# Projected coherent-state variational energy for E ⊗ e

## Premises and conventions

I treat a trigonal point defect in a semiconductor as a model: one orbital doublet, linearly coupled to one doubly degenerate vibration of quantum $\hbar\omega$. Spin, quadratic coupling, anharmonicity and all other modes are left out of the model. Energies are in units of $\hbar\omega$ and coordinates in units of the oscillator length, so that $[q_a,p_b]=i\delta_{ab}$. The zero of energy is the electronic energy at the symmetric point $\mathbf q=0$. With Pauli matrices acting on the orbital doublet $\{|\uparrow\rangle,|\downarrow\rangle\}$,

$$H=\tfrac12(\mathbf p^2+\mathbf q^2)+k\,(q_x\sigma_x+q_y\sigma_y),\qquad k>0 .$$

The lower potential sheet is $q^2/2-kq$, with its minimum $-k^2/2$ on the circle $q=k$.

The operator $J=L+\sigma_z/2$, with $L=q_xp_y-q_yp_x$, turns $\mathbf q$ and $(\sigma_x,\sigma_y)$ through the same angle. The coupling is their scalar product, hence $[J,H]=0$. The eigenvalues $j$ of $J$ are half-odd integers.

## The trial state

Let $\mathbf n_\phi=(\cos\phi,\sin\phi)$. I start with a Gaussian centred at $\lambda\mathbf n_0$, $\lambda\ge0$, times the lower electronic state in that direction:

$$|\psi_0\rangle=|G_0\rangle|-\rangle,\qquad G_0(\mathbf q)=\pi^{-1/2}e^{-|\mathbf q-\lambda\mathbf n_0|^2/2},\qquad |-\rangle=\frac{|\uparrow\rangle-|\downarrow\rangle}{\sqrt2}.$$

Rotation gives $|\psi_\phi\rangle=e^{-i\phi J}|\psi_0\rangle=|G_\phi\rangle|-_\phi\rangle$. Here $G_\phi$ is centred at $\lambda\mathbf n_\phi$, and

$$|-_\phi\rangle=\frac{e^{-i\phi/2}|\uparrow\rangle-e^{i\phi/2}|\downarrow\rangle}{\sqrt2},\qquad (\mathbf n_\phi\cdot\boldsymbol\sigma)|-_\phi\rangle=-|-_\phi\rangle .$$

The projector onto $j=1/2$ is

$$P=\frac1{2\pi}\int_0^{2\pi}d\phi\;e^{i\phi/2}e^{-i\phi J}.$$

Since $P^2=P=P^\dagger$ and $[P,H]=0$, the energy of the projected state is

$$E(\lambda)=\frac{\langle\psi_0|HP|\psi_0\rangle}{\langle\psi_0|P|\psi_0\rangle}
=\frac{\int d\phi\,e^{i\phi/2}\langle\psi_0|H|\psi_\phi\rangle}{\int d\phi\,e^{i\phi/2}\langle\psi_0|\psi_\phi\rangle}.$$

By the variational theorem this is an upper bound to the lowest $j=1/2$ level, and therefore to the ground energy of $H$.

## Matrix elements

**Overlap.** Two such Gaussians a distance $d$ apart overlap by $e^{-d^2/4}$. Here $d^2=2\lambda^2(1-\cos\phi)$. With $x=\lambda^2/2$,

$$S(\phi)=\langle G_0|G_\phi\rangle=e^{-x}e^{x\cos\phi},\qquad \langle-|-_\phi\rangle=\cos(\phi/2).$$

**Oscillator.** With $\mathbf a=(\mathbf q+i\mathbf p)/\sqrt2$ I have $\mathbf a|G_\phi\rangle=(\lambda/\sqrt2)\,\mathbf n_\phi|G_\phi\rangle$. The oscillator part of $H$ is $\mathbf a^\dagger\cdot\mathbf a+1$, so its matrix element is

$$(1+x\cos\phi)\,S(\phi)\cos(\phi/2).$$

**Coupling.** The product of the two Gaussians is a Gaussian centred at their midpoint, so $\langle G_0|\mathbf q|G_\phi\rangle=\tfrac{\lambda}{2}(\mathbf n_0+\mathbf n_\phi)S$. I let $\mathbf n_0\cdot\boldsymbol\sigma$ act to the left and $\mathbf n_\phi\cdot\boldsymbol\sigma$ to the right. Each gives $-1$:

$$k\,\frac{\lambda}{2}\,S\,\langle-|(\mathbf n_0+\mathbf n_\phi)\cdot\boldsymbol\sigma|-_\phi\rangle=-k\lambda\,S(\phi)\cos(\phi/2).$$

The coupling element is thus $-k\lambda$ times the full overlap at every angle, and projection leaves this term unchanged.

## The angular integrals

The common weight contains

$$e^{i\phi/2}\cos(\phi/2)=\tfrac12(1+\cos\phi)+\tfrac i2\sin\phi .$$

The sine term is odd and multiplies even functions, so it integrates to zero. What remains is

$$E(\lambda)=1-k\lambda+x\,\langle\cos\phi\rangle,\qquad
\langle\cos\phi\rangle=\frac{\int_0^{2\pi}(1+\cos\phi)\cos\phi\,e^{x\cos\phi}d\phi}{\int_0^{2\pi}(1+\cos\phi)\,e^{x\cos\phi}d\phi}.$$

I use $\frac1{2\pi}\int_0^{2\pi}\cos(n\phi)\,e^{x\cos\phi}d\phi=I_n(x)$ and $\cos^2\phi=\tfrac12(1+\cos2\phi)$. The recurrence $I_2=I_0-2I_1/x$ then gives

$$\langle\cos\phi\rangle=\frac{I_1+\tfrac12(I_0+I_2)}{I_0+I_1}=\frac{I_0+I_1-I_1/x}{I_0+I_1}=1-\frac{I_1}{x(I_0+I_1)} .$$

Therefore

$$\boxed{E(\lambda)=1+\frac{\lambda^2}{2}-k\lambda-g(x),\qquad g(x)=\frac{I_1(x)}{I_0(x)+I_1(x)},\quad x=\frac{\lambda^2}{2}}$$

Without projection the energy is $1+\lambda^2/2-k\lambda$, whose minimum is $1-k^2/2$ at $\lambda=k$. The gain from projection at fixed $\lambda$ is $g(x)$.

**Stationarity.** With $\rho=I_1/I_0$, the rules $I_0'=I_1$ and $I_1'=I_0-I_1/x$ give $\rho'=1-\rho^2-\rho/x$. Since $g=\rho/(1+\rho)$,

$$g'(x)=\frac{\rho'}{(1+\rho)^2}=\frac{1-\rho}{1+\rho}-\frac{\rho}{x(1+\rho)^2},\qquad \lambda\,[1-g'(x)]=k .$$

## Weak coupling

The series

$$I_1=\frac x2\sum_m\frac{(x^2/4)^m}{m!\,(m+1)!},\qquad I_0=\sum_m\frac{(x^2/4)^m}{(m!)^2}$$

give $I_1\le(x/2)I_0$ term by term, so $g\le\rho\le x/2$. Hence

$$E(\lambda)\ge1+\frac{\lambda^2}{4}-k\lambda\ge1-k^2 .$$

At $\lambda=2k$ the expansion $g=x/2-x^2/4+\dots$ gives $E=1-k^2+O(k^4)$. The bound and this value enclose the minimum:

$$E_{\min}=1-k^2+O(k^4),\qquad \lambda\simeq2k .$$

Second-order perturbation theory gives the same $k^2$ term. Each of the two coordinates contributes $-k^2/2$, because $\langle1|q_a|0\rangle^2=1/2$, $\sigma_a^2=1$ and the energy denominator is 1.

## Strong coupling

For large $x$, $I_0\propto1+1/(8x)$ and $I_1\propto1-3/(8x)$ with the same prefactor, up to relative order $x^{-2}$. So $g=\tfrac12-1/(8x)+O(x^{-2})$, and

$$E(\lambda)=\frac12+\frac{\lambda^2}{2}-k\lambda+\frac1{4\lambda^2}+O(\lambda^{-4}).$$

To locate the minimum I use $I_1<I_0$, hence $g<1/2$ and

$$E(\lambda)>\frac12-\frac{k^2}2+\frac{(\lambda-k)^2}{2}.$$

Comparison with $E(k)$ forces $|\lambda-k|=O(1/k)$ at the minimum. This displacement changes $1/(4\lambda^2)$ at order $k^{-4}$, so

$$E_{\min}=\frac12-\frac{k^2}{2}+\frac1{4k^2}+O(k^{-4}).$$

For comparison I expand the lowest $j=1/2$ level of $H$ itself. Its wavefunction is $r^{-1/2}[u(r)|\uparrow\rangle+v(r)e^{i\varphi}|\downarrow\rangle]$, where $(r,\varphi)$ are polar coordinates of $\mathbf q$. The centrifugal terms are $-1/(8r^2)$ for $u$ and $3/(8r^2)$ for $v$, and $kr$ couples the two. In the combinations $(u\mp v)/\sqrt2$ the potential matrix becomes

$$\frac{r^2}{2}+\begin{pmatrix}-kr+\dfrac1{8r^2}&-\dfrac1{4r^2}\\ -\dfrac1{4r^2}&kr+\dfrac1{8r^2}\end{pmatrix}.$$

I apply perturbation theory about $r=k$. The lower channel is an oscillator of energy $\tfrac12-\tfrac{k^2}2$, shifted by $1/(8k^2)$ at leading order. The upper channel lies $2k^2$ above it at $r=k$, so the off-diagonal element contributes at order $k^{-6}$. The level is therefore $\tfrac12-\tfrac{k^2}{2}+\tfrac1{8k^2}+O(k^{-4})$. The projected Gaussian reproduces the first two terms and doubles the $k^{-2}$ term.

## A direct check in the number basis

With circular quanta $a_\pm=(a_x\mp ia_y)/\sqrt2$, the $j=1/2$ sector is a chain of states $|n\rangle$, $n=0,1,2,\dots$. Even $n=2m$ means $n_+=n_-=m$ with $|\uparrow\rangle$. Odd $n=2m+1$ means $n_+=m+1$, $n_-=m$ with $|\downarrow\rangle$. Since $q_x+iq_y=a_+^\dagger+a_-$,

$$H_{nn}=n+1,\qquad H_{n,n+1}=k\sqrt{\lfloor n/2\rfloor+1}.$$

The Gaussian $G_0$ has eigenvalue $\lambda/2$ for both $a_+$ and $a_-$. Up to normalisation the projected state therefore has components

$$c_{2m}=\frac{(\lambda/2)^{2m}}{m!},\qquad c_{2m+1}=-\frac{(\lambda/2)^{2m+1}}{\sqrt{m!\,(m+1)!}} .$$

Their squares sum to $I_0(x)+I_1(x)$. The quotient $c^THc/c^Tc$ must equal the boxed formula, and the lowest eigenvalue of the chain gives the level that the formula bounds.

## Illustration: a model defect at intermediate coupling

For the trigonal defect I assume $k=$ 1.5 and $\hbar\omega=$ 50 meV. The numbers below belong to this model. The depth of the lower sheet is $k^2\hbar\omega/2=$ 56.2 meV.

Solving $\lambda[1-g'(\lambda^2/2)]=k$ gives $\lambda=$ 1.680, hence $x=$ 1.411 and $g=$ 0.3644. The boxed formula then gives

$$E_{\min}=−0.4732.$$

The inequality from $g<1/2$ excludes any lower energy at $|\lambda-k|>$ 0.551. A numerical minimisation returns the same $\lambda$, and the quotient $c^THc/c^Tc$ returns the same energy.

The energy of the trial state, with and without projection, is plotted against the displacement $\lambda$ at fixed $k=$ 1.5; the horizontal line marks the lowest eigenvalue of the chain. Projection lowers the energy at every $\lambda>0$ and moves the minimum outward from $\lambda=k$ to $\lambda=$ 1.680, where the projected curve comes close to the line but stays above it.

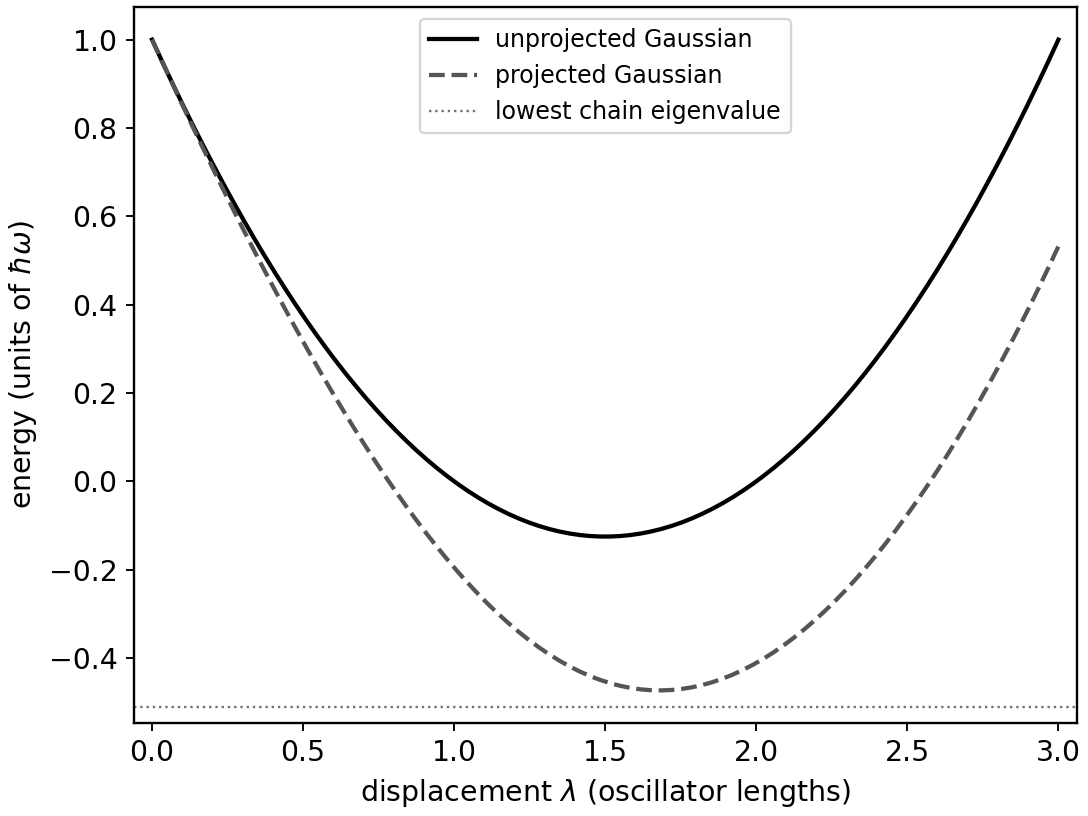

| Energy of the model | in $\hbar\omega$ | in meV |
|---|---:|---:|
| Unprojected Gaussian, $1-k^2/2$ | −0.1250 | −6.250 |
| Projected Gaussian, $E_{\min}$ | −0.4732 | −23.66 |
| Lowest eigenvalue of the chain | −0.5097 | −25.48 |

The chain was cut after 60 states, and cutting it after 40 leaves the printed digits unchanged. Projection lowers the Gaussian energy by 17.4 meV, which is 90.5 % of the gap between the unprojected Gaussian and the chain eigenvalue. The remaining variational error is 1.82 meV.